\section*{Atomic hydrogen in a gap beside a mask clamp: response of the cleaning reach}

\subsection*{Setting and question}

A flat gap of height $h$ runs beside a mask clamp. Atomic hydrogen enters at the mouth $x=0$ and diffuses inward through molecular hydrogen at rest. Wall 1 lies at $y=0$, wall 2 at $y=h$. An atom that strikes wall $j$ is lost with probability $g_j$ and otherwise returns to the gas.

Premises:
\begin{itemize}
\item The state is steady, and the atoms are a trace species lost at the walls alone.
\item The gap is wide in the third direction and has no end in $x$; the density stays bounded.
\item Gas and walls share one temperature $T$. The atom density $n_0$ at the mouth is held fixed in every change.
\item Both $g_j$ are small, and the density varies weakly across the gap.
\end{itemize}

Start: $T=300$~K, pressure $p=200$~Pa, $h=2$~mm. The model assumes a diffusivity $D=0.1$~m$^2$/s at this start, and loss probabilities $g_1=0.001$ and $g_2=0.002$, also assumed.

\textbf{Question.} The density decays as $n=n_0e^{-x/L}$. Predict the sign and size of the change in $L$ when, one at a time,
\begin{enumerate}
\item the gap is narrowed to $h'=1$~mm;
\item the pressure is raised to $p'=500$~Pa;
\item wall 2 is passivated to an assumed $g_2'=0.0005$;
\item gas and walls are heated to $T'=360$~K at fixed pressure;
\item hydrogen is replaced by deuterium, in atoms and molecules alike.
\end{enumerate}
What happens to the density at the depth $x_0=20$~mm?

\subsection*{The decay length}

\textbf{Wall flux.} Let $v=\sqrt{8kT/(\pi m)}$ be the mean thermal speed of atoms of mass $m$. A Maxwellian gas sends the one-way flux $nv/4$ to a wall. A net flux $J$ into the wall adds $J/2$ to the incoming flux, to first order in the anisotropy. The wall removes the fraction $g$ of what arrives:
\begin{equation}
J=g\left(\frac{nv}{4}+\frac J2\right)
\quad\Rightarrow\quad
J=\frac{g}{1-g/2}\,\frac{nv}{4}\simeq\frac{g\,n\,v}{4}.
\label{wall}
\end{equation}
For the largest $g$ used below, $0.00294$, the dropped denominator would raise the flux by $0.15$\,\%.

\textbf{Balance.} Integrate $D(\partial_x^2n+\partial_y^2n)=0$ across the gap and insert the two wall fluxes. With weak cross-gap variation, the wall densities equal the mean density $n(x)$ to leading order:
\begin{equation}
D\,h\,\frac{d^2n}{dx^2}=\frac{G\,v}{4}\,n,\qquad G=g_1+g_2 .
\label{balance}
\end{equation}
The bounded solution is $n=n_0e^{-x/L}$ with
\begin{equation}
L=\sqrt{\frac{4Dh}{(g_1+g_2)\,v}} .
\label{L}
\end{equation}
At the start $v=2510$~m/s and $L=10.3$~mm.

\textbf{Reading.} A density uniform along the gap would obey $h\,dn/dt=-Gvn/4$. The mean life of an atom is therefore
\begin{equation}
\tau=\frac{4h}{Gv},\qquad L=\sqrt{D\tau}.
\label{tau}
\end{equation}
At the start $\tau=1.06$~ms. Each change can now be sorted by two questions: does it alter how fast atoms spread, and does it alter how long they live?

\textbf{Reach and local density.} If cleaning needs at least the fraction $f<1$ of the mouth density, it reaches to $x_f=L\ln(1/f)$. At fixed $f$, reach and $L$ change by the same factor. At fixed depth the density responds as
\begin{equation}
\frac{d\ln n}{d\ln L}=\frac{x}{L},\qquad
\frac{n'(x)}{n_0}=\left[\frac{n(x)}{n_0}\right]^{L/L'} .
\label{local}
\end{equation}
A small relative change in $L$ is thus amplified at depths beyond $L$.

\subsection*{How the gas enters}

Take hard-sphere collisions. Let $M$ be the mass of a molecule, $N=p/(kT)$ the density of molecules and $\mu=mM/(m+M)$ the reduced mass. Then
\begin{equation}
D=\frac{C}{N}\sqrt{\frac{kT}{\mu}},
\label{D}
\end{equation}
where $C$ depends on the collision cross-section and on $m/M$. Insert this and $v$ into \eqref{L}:
\begin{equation}
L^2=\frac{4hC}{N\,G}\sqrt{\frac{\pi}{8}\left(1+\frac mM\right)} .
\label{general}
\end{equation}
The thermal speed has cancelled. At fixed $N$, $G$ and $m/M$, faster atoms spread faster and hit the walls more often in the same proportion. With $N=p/(kT)$ and fixed $C$ and $m/M$,
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{h'}{h}\,\frac{p}{p'}\,\frac{T'}{T}\,\frac{G}{G'}} .
\label{ratio}
\end{equation}

\subsection*{Change 1: narrower gap}

\textbf{Reasoning.} Spreading along the gap is unchanged, since $D$ is a property of the gas. The walls are closer, so an atom strikes them more often and lives a shorter time, $\tau\propto h$. The reach falls, but as the square root of $h$, because the distance diffused grows as the square root of time.

\textbf{Calculation.}
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{h'}{h}}=0.707,\qquad L'=7.29\ \text{mm}.
\end{equation}

\subsection*{Change 2: higher pressure}

\textbf{Reasoning.} More molecules obstruct the motion along the gap, so $D\propto1/p$. The wall flux at a given atom density is still $nv/4$, so $\tau$ does not change. The atoms live equally long but travel less far. The reach falls.

\textbf{Calculation.} The diffusivity drops to $0.0400$~m$^2$/s, and
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{p}{p'}}=0.632,\qquad L'=6.52\ \text{mm}.
\end{equation}

\subsection*{Change 3: one wall passivated}

\textbf{Reasoning.} $D$ is unchanged and the loss falls, so the reach grows. Losses at the two walls add, and wall 1 keeps its share. The gain is therefore smaller than $\sqrt{g_2/g_2'}=2$, the factor that would follow if wall 2 were the sole sink.

\textbf{Calculation.}
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{g_1+g_2}{g_1+g_2'}}=1.41,\qquad L'=14.6\ \text{mm}.
\end{equation}
Even a lossless wall 2 gives no more than
\begin{equation}
\lim_{g_2'\to0}\frac{L'}{L}=\sqrt{1+\frac{g_2}{g_1}}=1.73 .
\end{equation}
\subsection*{Change 4: heating at fixed pressure}

\textbf{Reasoning.} Two effects compete. The gas thins as $N\propto1/T$, which lengthens the reach. If wall loss is thermally activated, hotter walls remove more atoms per hit, which shortens it. The sign depends on the activation energy $E$.

\textbf{Calculation.} Let both walls follow
\begin{equation}
g_j(T')=g_j(T)\exp\left[\frac Ek\left(\frac1T-\frac1{T'}\right)\right],
\end{equation}
with an assumed $E=60$~meV. Since $L\propto\sqrt{T/G}$,
\begin{equation}
\frac{d\ln L}{d\ln T}=\frac12\left(1-\frac{E}{kT}\right).
\label{slope}
\end{equation}
For a small temperature step the sign turns at $E=kT$, here $25.9$~meV. For the finite step,
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{T'}{T}}\,
\exp\left[-\frac{E}{2k}\left(\frac1T-\frac1{T'}\right)\right]
=0.903 .
\end{equation}
Thinning alone would give the factor $1.10$, a gain. The activated loss turns it into a shortening, to $L'=9.31$~mm. Setting the ratio to one gives the activation energy at which this step has no effect:
\begin{equation}
E_*=\frac{kTT'}{T'-T}\ln\frac{T'}{T}=28.3\ \text{meV}.
\end{equation}

If the gas were heated at fixed $N$, with unchanged $g_j$, equation \eqref{general} would give no response at all.

\subsection*{Change 5: deuterium for hydrogen}

\textbf{Reasoning.} Heavier atoms move more slowly, which suggests a shorter reach. They also strike the walls less often and live longer. Let the cross-section and both $g_j$ be the same for the two isotopes, and let each molecule weigh two atoms. Then $m/M$ is unchanged, and \eqref{general} predicts no change.

\textbf{Calculation.} With atomic masses of $1.008$ and $2.014$~amu, $D$ and $v$ both fall by the factor $0.707$. Their ratio stays fixed, and
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{D'}{D}\,\frac{v}{v'}}=1 .
\end{equation}

\subsection*{Control of the premises}

\textbf{Diffusion.} The elementary relation $D=\ell v/3$ gives a free path $\ell=0.120$~mm at the start. In all five changes $\ell$ stays below one fifth of the gap height.

\textbf{Weak cross-gap variation.} Write $n=e^{-x/L}Y(y)$ with $Y>0$. Then $Y''=-Y/L^2<0$, so the steepest slope lies at a wall. Define
\begin{equation}
b_j=\frac{g_jvh}{4D} .
\end{equation}
The wall conditions limit the relative variation of $Y$ across the gap to the larger $b_j$. The largest value among the cases is $0.0628$, at the raised pressure.

\textbf{Full mode.} Put $q=h/L$. The condition at wall 1 gives $Y\propto\cos(qy/h)+(b_1/q)\sin(qy/h)$. The condition at wall 2 then requires
\begin{equation}
(q^2-b_1b_2)\sin q=q\,(b_1+b_2)\cos q .
\label{mode}
\end{equation}
The smallest positive root belongs to the positive profile. For small $b_j$ it tends to $q^2=b_1+b_2$, which is \eqref{L}. The table sets $L$ from \eqref{L} beside $h/q$ from \eqref{mode}; they agree within one percent in every row.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $L$ (mm) & $h/q$ (mm) & $L'/L$ & $n(x_0)/n_0$\\
\hline
Start & 10.3 & 10.3 & 1 & 0.144\\
1. Narrower gap & 7.29 & 7.30 & 0.707 & 0.0643\\
2. Higher pressure & 6.52 & 6.55 & 0.632 & 0.0465\\
3. Passivated wall & 14.6 & 14.6 & 1.41 & 0.254\\
4. Heating & 9.31 & 9.33 & 0.903 & 0.117\\
5. Deuterium & 10.3 & 10.3 & 1 & 0.144\\
\hline
\end{tabular}
\end{center}

The last column uses $L$ from \eqref{L}. The depth $x_0$ exceeds the starting $L$, so \eqref{local} amplifies each response. Narrowing the gap multiplies $L$ by $0.707$ but the density at $x_0$ by $0.448$.

The plot below shows $n/n_0=e^{-x/L}$ on a logarithmic scale for the start ($T=300$~K, $p=200$~Pa, $h=2$~mm) and for each change made alone, with heating at $E=60$~meV. The lines fan out from the common value at the mouth, so the same change in $L$ alters the density by a larger factor at greater depth. Only the passivated wall raises the density above the start; deuterium leaves it unchanged, and the other three changes lower it.

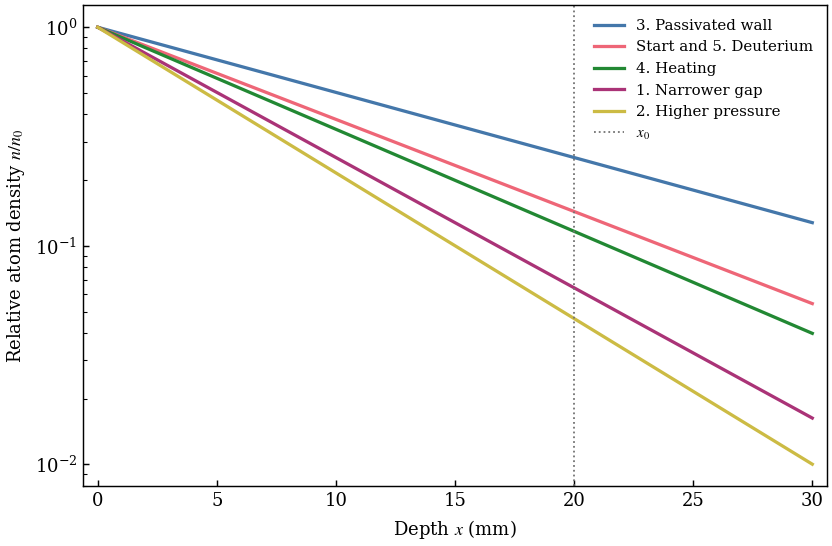

\textbf{Two changes together.} The factors in \eqref{ratio} multiply. Changes 1 and 3 combined halve $h$ and halve $G$, so $L$ returns to its starting value: the passivated wall restores the life that the narrower gap took away.